\paragraph{The statement and its setting.}
The statement examined is: ``If a direction is turned slowly enough once around a cone of solid angle $\Omega$, a spin follows it adiabatically, and state $m$ gains the phase $-m\Omega$.'' The setting is a diamond turning at angular frequency $\omega$ about a fixed axis $Z$. An NV centre in it is modelled as a spin 1 with
\begin{equation}
H(t)=D\,[\mathbf n(t)\cdot\mathbf S]^2 ,
\end{equation}
without magnetic field, strain or nuclear spins. $\mathbf S$ is dimensionless and $D>0$ is an energy. The turned direction is the symmetry axis $\mathbf n$. It keeps the angle $\theta$ to $Z$, with $0<\theta<\pi/2$, and encloses the solid angle $\Omega=2\pi(1-\cos\theta)$ per turn. Adiabaticity is the assumption that the spin stays in an eigenstate $m$ of $\mathbf n\cdot\mathbf S$.

\paragraph{At ``adiabatically'': where the word acts.}
Put $\psi=e^{-i\omega tS_Z}\chi$. Then $i\hbar\,\dot\chi=K\chi$ with the constant operator
\begin{equation}
K/D=S_z^2-r(\cos\theta\,S_z+\sin\theta\,S_x),\qquad r=\hbar\omega/D ,
\end{equation}
where $z$ lies along $\mathbf n$ and $x$ along the part of $Z$ normal to $\mathbf n$. Since $e^{-2\pi iS_Z}=1$ for spin 1, an eigenvector of $K$ with eigenvalue $D\lambda$ returns after $T=2\pi/\omega$ with total phase $\varphi=-2\pi\lambda/r$. Its mean energy is $\langle H\rangle=D\lambda+\hbar\omega\langle S_Z\rangle$, so the Aharonov--Anandan phase is
\begin{equation}
\beta=\varphi+\frac1\hbar\int_0^T\langle H\rangle\,dt=2\pi\langle S_Z\rangle \pmod{2\pi}.
\end{equation}
Adiabaticity drops the $S_x$ term. Then $\langle S_Z\rangle=m\cos\theta$, and $\beta=2\pi m\cos\theta$ equals $-m\Omega$ modulo $2\pi$.

\paragraph{The degenerate pair $m=\pm1$.}
$S_Z$ has no matrix element between $m=1$ and $m=-1$, and its diagonal elements there are $\pm\cos\theta$. To first order in $r$ the rotation therefore splits the pair by $2\hbar\omega\cos\theta$, and the eigenvectors of $K$ in the pair tend to $m=\pm1$ as $r\to0$.

\paragraph{The next order in $r$.}
Keep $S_x$. The eigenvalues obey
\begin{equation}
\lambda\,[(\lambda-1)^2-r^2\cos^2\theta]=r^2\sin^2\theta\,(\lambda-1).
\end{equation}
Expanding at fixed $\theta$ about $\lambda=0$, and about $\lambda=1$ with $\lambda-1$ proportional to $r$, gives
\begin{equation}
\lambda_0=-r^2\sin^2\theta+\dots,\qquad
\lambda_{\pm1}=1\mp r\cos\theta+\tfrac12r^2\sin^2\theta+\dots
\end{equation}
The Hellmann--Feynman theorem gives $\langle S_Z\rangle=-d\lambda/dr$, hence
\begin{equation}
\beta_0=4\pi r\sin^2\theta,\qquad
\beta_{\pm1}=\pm2\pi\cos\theta-2\pi r\sin^2\theta
\end{equation}
to first order in $r$. For the coherence between $m=\pm1$ and $m=0$ the geometric phase changes by
\begin{equation}
\delta(\beta_{\pm1}-\beta_0)=-6\pi r\sin^2\theta .
\end{equation}

\paragraph{At ``the phase'': which one?}
The total phase difference is
\begin{equation}
\varphi_{\pm1}-\varphi_0=-\frac{DT}{\hbar}\pm2\pi\cos\theta-3\pi r\sin^2\theta+\dots
\end{equation}
The dynamic phase thus shifts by $+3\pi r\sin^2\theta$ and cancels half of the geometric correction. Between $m=1$ and $m=-1$ the terms of order $r$ cancel in both phases.

The correction per turn to the phase difference between $m=1$ and $m=0$, relative to its adiabatic value, is plotted against $r$ for $\theta=\pi/3$, for the geometric and the total phase. At small $r$ the results from the full eigenvalues of $K$ follow the first-order lines, the geometric one twice as steep as the total one. Towards the right end both full corrections are smaller in magnitude than first order predicts.

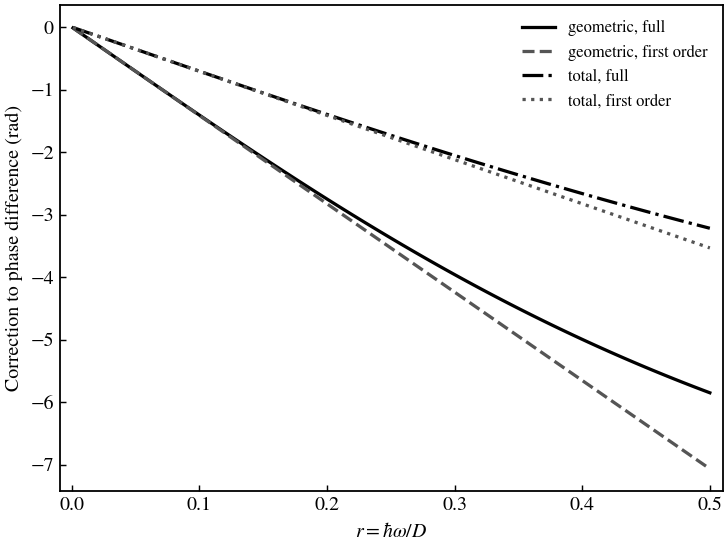

\paragraph{At ``slowly enough'': the size.}
Take a rotation rate of 5 kHz, $\theta=\pi/3$ and an assumed splitting $D/h$ of 3 GHz. Then $r$ is 1.67 parts per million. For the coherence between $m=\pm1$ and $m=0$ the adiabatic geometric phase has magnitude $\Omega=\pi$ per turn. The geometric correction has magnitude 23.6 microradians, or 7.50 parts per million of $\Omega$. The total phase shifts by 11.8 microradians in magnitude. These are values of the model, for spins prepared in eigenvectors of $K$.